\section*{Verlet lists: safety criterion, rebuild interval and optimal skin}

A Verlet list stores the pairs of particles that are close enough to interact, together with those in a shell beyond the cutoff, and is reused for several time steps. A thicker shell makes the list last longer, but it makes each pass through the list more expensive. This page derives, by two independent routes, when the list has to be rebuilt, how often that happens and which shell thickness costs least.

\section{Conventions and premises}

There are $N\ge3$ particles of mass $m$ in a fixed periodic cube of edge $L$, at number density $\rho=N/L^3$ and temperature $T$. The distance $r_{ij}$ is measured to the nearest periodic image, and the pair force vanishes for $r_{ij}\ge r_c$. Limits of large $N$ are taken at fixed $\rho$, $T$, $r_c$ and time step $\Delta t$.

At the build time $t=0$ the list receives every pair with $r_{ij}<r_c+s$, each pair once. The length $s$ is the \emph{skin}, and we require $r_c+s<L/2$. The list is \emph{complete} at time $t$ if it contains every pair with $r_{ij}(t)<r_c$. A complete list gives the same forces as a sum over all pairs.

The displacement $\mathbf d_i=\mathbf r_i(t)-\mathbf r_i(0)$ is taken in unwrapped coordinates and has length $d_i$. Indexes in parentheses sort values in decreasing order, so $d_{(1)}$ and $d_{(2)}$ are the two largest lengths. The list is tested after each position update, before the forces are evaluated, and $n$ is the number of steps from one build to the next. The interval and the cost rest on five premises.

\begin{description}
\item[P1] Between builds the particles fly freely: $\mathbf d_i=\mathbf v_i t$.
\item[P2] At a build the velocities are independent and Maxwellian. With $v_0=(2k_BT/m)^{1/2}$, each Cartesian component $u$ of $\mathbf v_i/v_0$ has density $e^{-u^2}/\sqrt\pi$. We write $x_i=|\mathbf v_i|/v_0$.
\item[P3] Pairs are counted as for uniform, uncorrelated positions, with $N-1$ replaced by $N$.
\item[P4] Visiting a listed pair costs $c_p$, and testing a candidate pair during a build costs $c_b$. The force evaluations inside the cutoff, the displacement test and the sorting into cells each cost at most a constant times $N$ per step and are left out.
\item[P5] In the cost, $n\ge1$ is a continuous variable, and the largest speeds are replaced by a non-random value $v_{\max}$.
\end{description}

By P3 each particle has $4\pi\rho(r_c+s)^3/3$ neighbours within the list radius, and each pair is shared by two particles. An \emph{all-pairs build} tests $N^2/2$ candidates, so the cost per step is
\begin{equation}\label{eq:costn}
C_{\rm all}=aN(r_c+s)^3+\frac{c_bN^2}{2n},\qquad a=\frac{2\pi}{3}\rho c_p .
\end{equation}
A \emph{cell build} divides the box into cubes, whose edge we take equal to $r_c+s$, with at least three along each axis. Each particle is tested against its own cell and the 26 adjacent ones, which makes $27\rho N(r_c+s)^3/2$ candidates and gives
\begin{equation}\label{eq:celln}
C_{\rm cell}=aN(r_c+s)^3\Bigl(1+\frac{\kappa}{n}\Bigr),\qquad \kappa=\frac{81c_b}{4\pi c_p}.
\end{equation}

\section{The result}

The list is complete while
\begin{equation}\label{eq:safe}
d_{(1)}+d_{(2)}<s .
\end{equation}
If it is rebuilt when this test first fails, P1 and P2 give
\begin{equation}\label{eq:n}
n\simeq\frac{s}{2v_{\max}\Delta t},\qquad v_{\max}\simeq\Bigl(\frac{2k_BT\ln N}{m}\Bigr)^{1/2},
\end{equation}
to leading order in $\ln N$ and up to rounding to whole steps. With the abbreviations
\begin{equation}\label{eq:defs}
b=c_bv_{\max}\Delta t,\qquad \ell=\Bigl(\frac{bN}{3a}\Bigr)^{1/4},\qquad \lambda=2\kappa v_{\max}\Delta t,
\end{equation}
of which $\ell$ and $\lambda$ are lengths, the costs \eqref{eq:costn} and \eqref{eq:celln} become
\begin{align}
C_{\rm all}&=aN(r_c+s)^3+\frac{bN^2}{s}=aN\Bigl[(r_c+s)^3+\frac{3\ell^4}{s}\Bigr],\label{eq:all}\\
C_{\rm cell}&=aN(r_c+s)^3\Bigl(1+\frac{\lambda}{s}\Bigr).\label{eq:cell}
\end{align}
The optimal skin and the least cost for all-pairs builds are
\begin{equation}\label{eq:opt}
s_*=\frac{\sqrt{r_c^2+4\ell^2}-r_c}{2},\qquad C_*=aN(r_c+s_*)^2(r_c+4s_*),
\end{equation}
with the limiting forms
\begin{equation}\label{eq:limits}
C_*\simeq\begin{cases}aNr_c^3+2\sqrt{3ab}\,r_cN^{3/2},& s_*\ll r_c,\\ 4(ab^3/27)^{1/4}N^{7/4},& s_*\gg r_c.\end{cases}
\end{equation}
The powers $3/2$ and $7/4$ refer to fixed $b$. Since $b\propto(\ln N)^{1/2}$, the two terms carry further factors $(\ln N)^{1/4}$ and $(\ln N)^{3/8}$. For cell builds the minimum of \eqref{eq:cell} is given by
\begin{equation}\label{eq:cellopt}
s_{\rm cell}=\frac{\sqrt{\lambda^2+3\lambda r_c}-\lambda}{3},\qquad C_{\rm cell}^*=aN\frac{(r_c+s_{\rm cell})^4}{r_c-2s_{\rm cell}},
\end{equation}
which is proportional to $N$ at fixed $v_{\max}$. A cell build at every step with $s=0$ is complete at any speed, and by \eqref{eq:celln} it costs $aNr_c^3(1+\kappa)$. The minimum \eqref{eq:cellopt} is the optimum for cell builds provided that it has $n\ge1$ and costs less than this. The cost of the $s=0$ scheme does not contain $v_{\max}$, so the cheapest cell scheme is $O(N)$ even though $v_{\max}$ grows with $N$.

\section{Route 1: triangle inequality, order statistics and calculus}

\subsection{Safety}

Take a pair that is not on the list. At the build, the vector $\mathbf R$ from any periodic image of $j$ to particle $i$ has length at least $r_c+s$. At time $t$ this vector has become $\mathbf R+\mathbf d_i-\mathbf d_j$, and the triangle inequality gives
\begin{equation}
|\mathbf R+\mathbf d_i-\mathbf d_j|\ge r_c+s-d_i-d_j\ge r_c+s-d_{(1)}-d_{(2)} .
\end{equation}
The second step holds because $i$ and $j$ are different particles. Under \eqref{eq:safe} the right side exceeds $r_c$ for every unlisted pair and every image, so the list is complete.

A test based on the lengths alone cannot use a larger threshold. Two particles that start at distance $r_c+s$ are unlisted, and if they move straight at each other they enter the cutoff as soon as their displacements sum to more than $s$.

\subsection{Rebuild interval}

Under P1 the two largest displacements belong to the two fastest particles, so $d_{(1)}+d_{(2)}=2\bar vt$ with $\bar v=v_0(x_{(1)}+x_{(2)})/2$. The test first fails at step
\begin{equation}\label{eq:ceil}
n=\Bigl\lceil\frac{s}{2\bar v\Delta t}\Bigr\rceil ,
\end{equation}
where the brackets round up. It remains to find $\bar v$. By P2 the reduced speed has density $4x^2e^{-x^2}/\sqrt\pi$. One integration by parts gives the probability that it exceeds $x$:
\begin{equation}\label{eq:Q}
Q(x)=\operatorname{erfc}x+\frac{2x}{\sqrt\pi}e^{-x^2}=\frac{2x}{\sqrt\pi}e^{-x^2}\bigl[1+O(x^{-2})\bigr].
\end{equation}
The number of particles faster than $x$ is binomial. The largest speed lies below $x$ if that number is zero, and the second largest does if it is zero or one. Their distribution functions are thus
\begin{equation}\label{eq:F}
F_1=(1-Q)^N,\qquad F_2=(1-Q)^N+NQ(1-Q)^{N-1}.
\end{equation}
Define $x_N$ as the speed that one particle exceeds on average, $NQ(x_N)=1$. Taking logarithms in \eqref{eq:Q} gives $x_N^2=\ln N+\ln(2x_N/\sqrt\pi)+O(x_N^{-2})$. Inserting the leading value $x_N\simeq\sqrt{\ln N}$ on the right yields
\begin{equation}\label{eq:xN}
x_N^2=\ln N+\tfrac12\ln\ln N+\ln\frac{2}{\sqrt\pi}+o(1).
\end{equation}
To find the scatter about $x_N$, put $x^2=x_N^2+z$ with $z$ fixed. Then $NQ(x)\to e^{-z}$ as $N\to\infty$, and
\begin{equation}
F_1\to\exp(-e^{-z}),\qquad F_2\to(1+e^{-z})\exp(-e^{-z}).
\end{equation}
These limits do not contain $N$, so $z$ stays of order one for both particles. Because $x\simeq x_N+z/(2x_N)$, both speeds equal $v_0x_N$ up to relative fluctuations of order $1/\ln N$. We may therefore take $v_{\max}=v_0x_N$, and \eqref{eq:ceil} with the leading term of \eqref{eq:xN} gives \eqref{eq:n}.

At finite $N$, the mean of a positive variable is the integral of the probability that it exceeds $x$, so
\begin{equation}\label{eq:mean}
\langle\bar v\rangle=\frac{v_0}{2}\int_0^\infty(2-F_1-F_2)\,dx .
\end{equation}

\subsection{Optimal skin}

The cost \eqref{eq:all} is strictly convex for $s>0$ and diverges at both ends, so its minimum is its single stationary point. Setting the derivative to zero gives
\begin{equation}\label{eq:stat}
3(r_c+s)^2=\frac{3\ell^4}{s^2},\qquad\text{that is,}\qquad s(r_c+s)=\ell^2 .
\end{equation}
The positive root is $s_*$. There the build term $3\ell^4/s$ equals $3s_*(r_c+s_*)^2$, and adding $(r_c+s_*)^3$ gives $C_*$ in \eqref{eq:opt}.

For $\ell\ll r_c$ the root expands as $s_*=\ell^2/r_c-\ell^4/r_c^3+\dots$, and
\begin{equation}
\frac{C_*}{aN}=r_c^3+6r_c\ell^2+\frac{3\ell^4}{r_c}+\dots
\end{equation}
For $\ell\gg r_c$ we have $s_*\simeq\ell$ and $C_*\simeq4aN\ell^3$. Substituting $\ell$ from \eqref{eq:defs} gives the two lines of \eqref{eq:limits}. The $N^{3/2}$ term is thus a correction to the linear term, in the range $N\ll3ar_c^4/b$.

At a stationary point the shift of $s_*$ with $N$ does not contribute to $dC_*/dN$. The list term is linear in $N$ and the build term quadratic, so at fixed $b$ the local exponent is one plus the share of the cost spent on builds:
\begin{equation}\label{eq:eta}
\eta=\frac{d\ln C_*}{d\ln N}=1+\frac{3s_*}{r_c+4s_*}.
\end{equation}
It rises from 1 to $7/4$ as the skin grows.

The cell cost \eqref{eq:cell} is also strictly convex, being a positive combination of $s^{-1}$, $1$, $s$, $s^2$ and $s^3$. Its logarithmic derivative vanishes when
\begin{equation}\label{eq:quad}
\frac{3}{r_c+s}=\frac{\lambda}{s(s+\lambda)},\qquad\text{that is,}\qquad 3s^2=\lambda(r_c-2s).
\end{equation}
The positive root is $s_{\rm cell}$. At this root $1+\lambda/s=(r_c+s)/(r_c-2s)$, which gives \eqref{eq:cellopt}.

\section{Route 2: projections, probability bounds and inequalities}

This route uses neither the distribution of the largest speed nor a derivative of the cost. It encloses each quantity between bounds.

\subsection{Safety}

Regard the $N$ displacement vectors as a cloud of points. Its width along a unit vector $\mathbf e$, and its greatest width, are
\begin{equation}
W(\mathbf e)=\max_k\mathbf e\cdot\mathbf d_k-\min_k\mathbf e\cdot\mathbf d_k,\qquad D=\max_{\mathbf e}W(\mathbf e).
\end{equation}
For an unlisted pair and any of its images, choose $\mathbf e$ along the separation at the build. The component of the separation along $\mathbf e$ starts at $r_c+s$ or more. It changes by $\mathbf e\cdot(\mathbf d_i-\mathbf d_j)$, which is at least $-W(\mathbf e)$. A vector is at least as long as any of its components, so $r_{ij}(t)\ge r_c+s-D$, and the list is complete while $D<s$.

A nonzero width is spanned by two different particles, and each of their projections is at most as large in magnitude as that particle's displacement. Hence $D\le d_{(1)}+d_{(2)}$, and \eqref{eq:safe} guarantees completeness.

\subsection{Rebuild interval}

Under P1 the displacement cloud is the velocity cloud magnified by $t$. Write
\begin{equation}
D=v_0Gt,\qquad d_{(1)}+d_{(2)}=v_0St,\qquad \Lambda=\sqrt{\ln N},
\end{equation}
where $G$ is the greatest width of the cloud of reduced velocities and $S=x_{(1)}+x_{(2)}$. We know that $G\le S$, so it suffices to bound $S$ from above and $G$ from below.

For the upper bound, introduce a sum over pairs with a parameter $0<\theta<1$:
\begin{equation}
Z=\sum_{i<j}e^{\theta(x_i^2+x_j^2)}\ge e^{\theta S^2/2}.
\end{equation}
The inequality keeps the term of the two fastest particles and uses $x_{(1)}^2+x_{(2)}^2\ge S^2/2$. Each term contains six independent Gaussian components, and each component contributes a factor $(1-\theta)^{-1/2}$ to its mean. Thus $\langle Z\rangle\le N^2(1-\theta)^{-3}/2$. Markov's inequality, which states that a non-negative variable exceeds a level with probability at most its mean divided by that level, gives
\begin{equation}
\Pr(S>y)\le\frac{N^2}{2}(1-\theta)^{-3}e^{-\theta y^2/2}.
\end{equation}
Choose $y=2\Lambda+2$ and $1-\theta=6/y^2$. Then $\theta y^2/2=2\Lambda^2+4\Lambda-1$, the factor $N^2=e^{2\Lambda^2}$ cancels, and
\begin{equation}\label{eq:upper}
\Pr(S>2\Lambda+2)\le\frac{4}{27}(\Lambda+1)^6e^{1-4\Lambda}.
\end{equation}

For the lower bound, look along one Cartesian axis. The probability $P$ that a given particle has $u>\Lambda-1$ is at least the probability of the interval from $\Lambda-1$ to $\Lambda-1/2$. Since $\Lambda>1$, the density is smallest at the right end of this interval, so
\begin{equation}
P\ge\frac{e^{-(\Lambda-1/2)^2}}{2\sqrt\pi}=\frac{e^{\Lambda-1/4}}{2\sqrt\pi\,N}.
\end{equation}
The probability that no particle has $u>\Lambda-1$ is $(1-P)^N\le e^{-NP}$, and the same holds for $u<-(\Lambda-1)$. When both regions are occupied, the width along the axis exceeds $2\Lambda-2$. Therefore
\begin{equation}\label{eq:lower}
\Pr(G<2\Lambda-2)\le2\exp\Bigl(-\frac{e^{\Lambda-1/4}}{2\sqrt\pi}\Bigr).
\end{equation}
Both \eqref{eq:upper} and \eqref{eq:lower} tend to zero as $N\to\infty$. With probability tending to one,
\begin{equation}\label{eq:bracket}
2\Lambda-2\le G\le S\le2\Lambda+2 .
\end{equation}
The test \eqref{eq:safe} fails at time $s/(v_0S)$, which is $s/(2v_0\Lambda)$ to leading order. Dividing by $\Delta t$ gives \eqref{eq:n} with $v_{\max}=v_0\Lambda$. The test $D<s$ fails at time $s/(v_0G)$, so it gives the same interval to leading order.

\subsection{Optimal skin}

Write $X=r_c+s$. For any $Y>0$, multiplying out confirms the identity
\begin{equation}\label{eq:squares}
\begin{split}
X^3+\frac{3\ell^4}{s}={}&3Y^2r_c-2Y^3+6Y\ell^2\\
&+(X-Y)^2(X+2Y)+\frac{3(Ys-\ell^2)^2}{s}.
\end{split}
\end{equation}
The terms in the second line are non-negative, so the right side of the first line is a lower bound on $C_{\rm all}/(aN)$ for every skin. The bound is attained when $X=Y$ and $Ys=\ell^2$. Choosing $Y$ as the positive root of $Y(Y-r_c)=\ell^2$ lets $s=Y-r_c$ meet both conditions. This skin is therefore the global minimum, and the bound equals $Y^2(4Y-3r_c)$. These are the two formulas in \eqref{eq:opt}.

Any other $Y$ still gives a lower bound on the minimum, and any trial skin gives an upper bound. The choices $Y=r_c$ and $s=\ell^2/r_c$ give
\begin{equation}
0\le\frac{C_*}{aN}-\bigl(r_c^3+6r_c\ell^2\bigr)\le\frac{3\ell^4}{r_c}+\frac{\ell^6}{r_c^3},
\end{equation}
and the choices $Y=\ell$ and $s=\ell$ give
\begin{equation}
0\le\frac{C_*}{aN}-\bigl(4\ell^3+3r_c\ell^2\bigr)\le3r_c^2\ell+r_c^3 .
\end{equation}
The first gap vanishes relative to $r_c\ell^2$ as $\ell/r_c\to0$. The second vanishes relative to $\ell^3$ as $\ell/r_c\to\infty$, and so does the term $3r_c\ell^2$. With $\ell^4=bN/(3a)$ this proves \eqref{eq:limits}.

For cell builds we use the weighted inequality of arithmetic and geometric means. For positive $A$, $B$ and $0<p<1$,
\begin{equation}
A+B\ge\Bigl(\frac{A}{1-p}\Bigr)^{1-p}\Bigl(\frac Bp\Bigr)^{p},
\end{equation}
with equality when $p=B/(A+B)$. Apply it to $r_c+s$ with weight $p<1/3$ on $s$, and to $1+\lambda/s$ with weight $3p$ on $\lambda/s$. The powers of $s$ cancel in the product:
\begin{equation}
\frac{C_{\rm cell}}{aN}\ge\Bigl(\frac{r_c}{1-p}\Bigr)^{3-3p}(1-3p)^{3p-1}\Bigl(\frac{\lambda}{3p^2}\Bigr)^{3p}.
\end{equation}
Equality requires $p=s/(r_c+s)$ and $3p=\lambda/(s+\lambda)$. Eliminating $p$ gives $3s^2=\lambda(r_c-2s)$, whose positive root lies below $r_c/2$ and so has $p<1/3$, as required. There $1+\lambda/s=1/(1-3p)=(r_c+s)/(r_c-2s)$, and \eqref{eq:cellopt} follows.

\section{What each route assumes}

\paragraph{Safety.} Both routes need a fixed set of particles, a fixed box, a common cutoff and unwrapped displacements. Neither uses P1--P5, so under these conditions \eqref{eq:safe} guarantees completeness however the displacements were produced. Route 1 works with the lengths of the displacements. Route 2 keeps their directions and obtains the less restrictive condition $D<s$, which is unchanged if all particles drift together.

\paragraph{Speeds.} Route 1 assumes that all $N$ speeds are independent and uses the form \eqref{eq:Q} of their tail, but nothing about directions. In return it gives the corrections in \eqref{eq:xN} and the size of the fluctuations. The upper bound of Route 2 needs the mean of one exponential for each pair, for which pairwise independence suffices. Its lower bound needs one Gaussian component that is independent across all particles. It gives probability bounds at finite $N$, but the bracket \eqref{eq:bracket} is too wide to resolve the $\ln\ln N$ term.

\paragraph{Cost.} Both routes minimise the same functions and so share P3--P5. Route 1 relies on differentiability and convexity, and reaches the limits by expansion. Route 2 relies on the positivity of the terms, and its bounds hold for every $\ell/r_c$. The condition $r_c+s_*<L/2$ is met at large $N$, because $s_*$ grows as $N^{1/4}(\ln N)^{1/8}$ and $L$ as $N^{1/3}$.

\paragraph{Free flight.} Both routes assume P1 for the whole interval, during which the fastest particles travel about $s/2$. If no acceleration exceeds $g$ in magnitude, each displacement differs from $\mathbf v_it$ by at most $gt^2/2$, and $d_{(1)}+d_{(2)}$ differs from $2\bar vt$ by at most $gt^2$. At $t=s/(2\bar v)$ this is a fraction $gs/(4\bar v^2)$ of the skin, so $gs\ll4\bar v^2$ is a sufficient condition for \eqref{eq:ceil}. The $N^{7/4}$ law presupposes free flight over a distance $s_*/2$ that grows without bound with $N$.

\section{Worked example: a model of supercritical methane}

Take one site per molecule, with $m=16.04$~amu and $T=300$~K. The assumed model parameters are $\rho=2$~nm$^{-3}$, $r_c=1.2$~nm, $\Delta t=2$~fs and $c_b/c_p=1$. The numbers below belong to this model under P1--P5.

The thermal speed is $v_0=558$~m/s. For $N=10000$ the leading formula \eqref{eq:n} gives $v_{\max}=1692$~m/s. Solving $NQ(x_N)=1$ gives the larger value $v_0x_N=1812$~m/s, which agrees within one per cent with the mean \eqref{eq:mean}, $\langle\bar v\rangle=1816$~m/s. Route 2 places $\bar v$ between 1135 and 2250~m/s, with probabilities of at most 0.0207 of falling below and 0.0093 of lying above. For an assumed skin of 0.2~nm, $v_{\max}=v_0x_N$ gives $n\simeq27.6$ steps.

The table evaluates \eqref{eq:opt}, \eqref{eq:eta} and \eqref{eq:cellopt} with $v_{\max}=v_0x_N$. Costs are in units of $C_0=aNr_c^3$, the cost of one pass through a list without skin, and $n_*$ and $n_{\rm cell}$ are the intervals at the two optimal skins. Every row satisfies the conditions on the box size and has $n>1$ and $C^*_{\rm cell}/C_0<1+\kappa$.

\begin{center}
\begin{tabular}{r|cccc|ccc}
$N$ & $s_*$ (nm) & $n_*$ & $C_*/C_0$ & $\eta$ & $s_{\rm cell}$ (nm) & $n_{\rm cell}$ & $C^*_{\rm cell}/C_0$\\ \hline
1000 & 0.329 & 51.7 & 3.40 & 1.39 & 0.115 & 18.1 & 1.79\\
10000 & 0.835 & 115 & 10.9 & 1.55 & 0.122 & 16.8 & 1.85\\
100000 & 1.85 & 231 & 46.4 & 1.65 & 0.128 & 15.9 & 1.90\\
1000000 & 3.76 & 430 & 231 & 1.69 & 0.132 & 15.2 & 1.95
\end{tabular}
\end{center}

From the first row to the last, the cost per particle grows by a factor of 67.9 with all-pairs builds. With cell builds it grows by a factor of 1.09, through the increase of $v_{\max}$. In the last row, P1 asks for free flight over about 1.9~nm at the all-pairs optimum and over about 0.066~nm at the cell optimum.

The skin $s$ is varied in the figure, which shows the costs \eqref{eq:all} and \eqref{eq:cell} in units of $C_0$ for the same model parameters and $v_{\max}=v_0x_N$. With all-pairs builds the minimum rises and moves from 0.835 to 3.76~nm as $N$ grows from 10000 to 1000000. With cell builds it lies at only 0.132~nm even for the largest $N$, and its height of 1.95 is well below the cost $1+\kappa=7.45$ of a cell build at every step without skin.

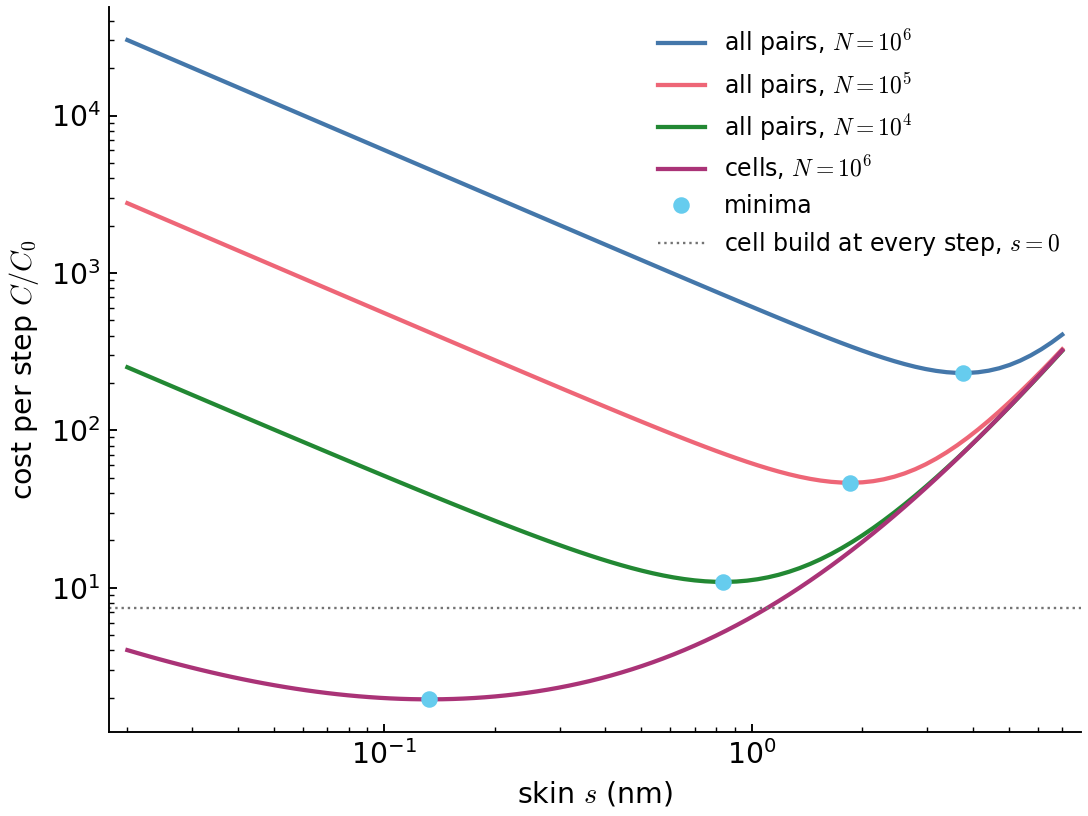

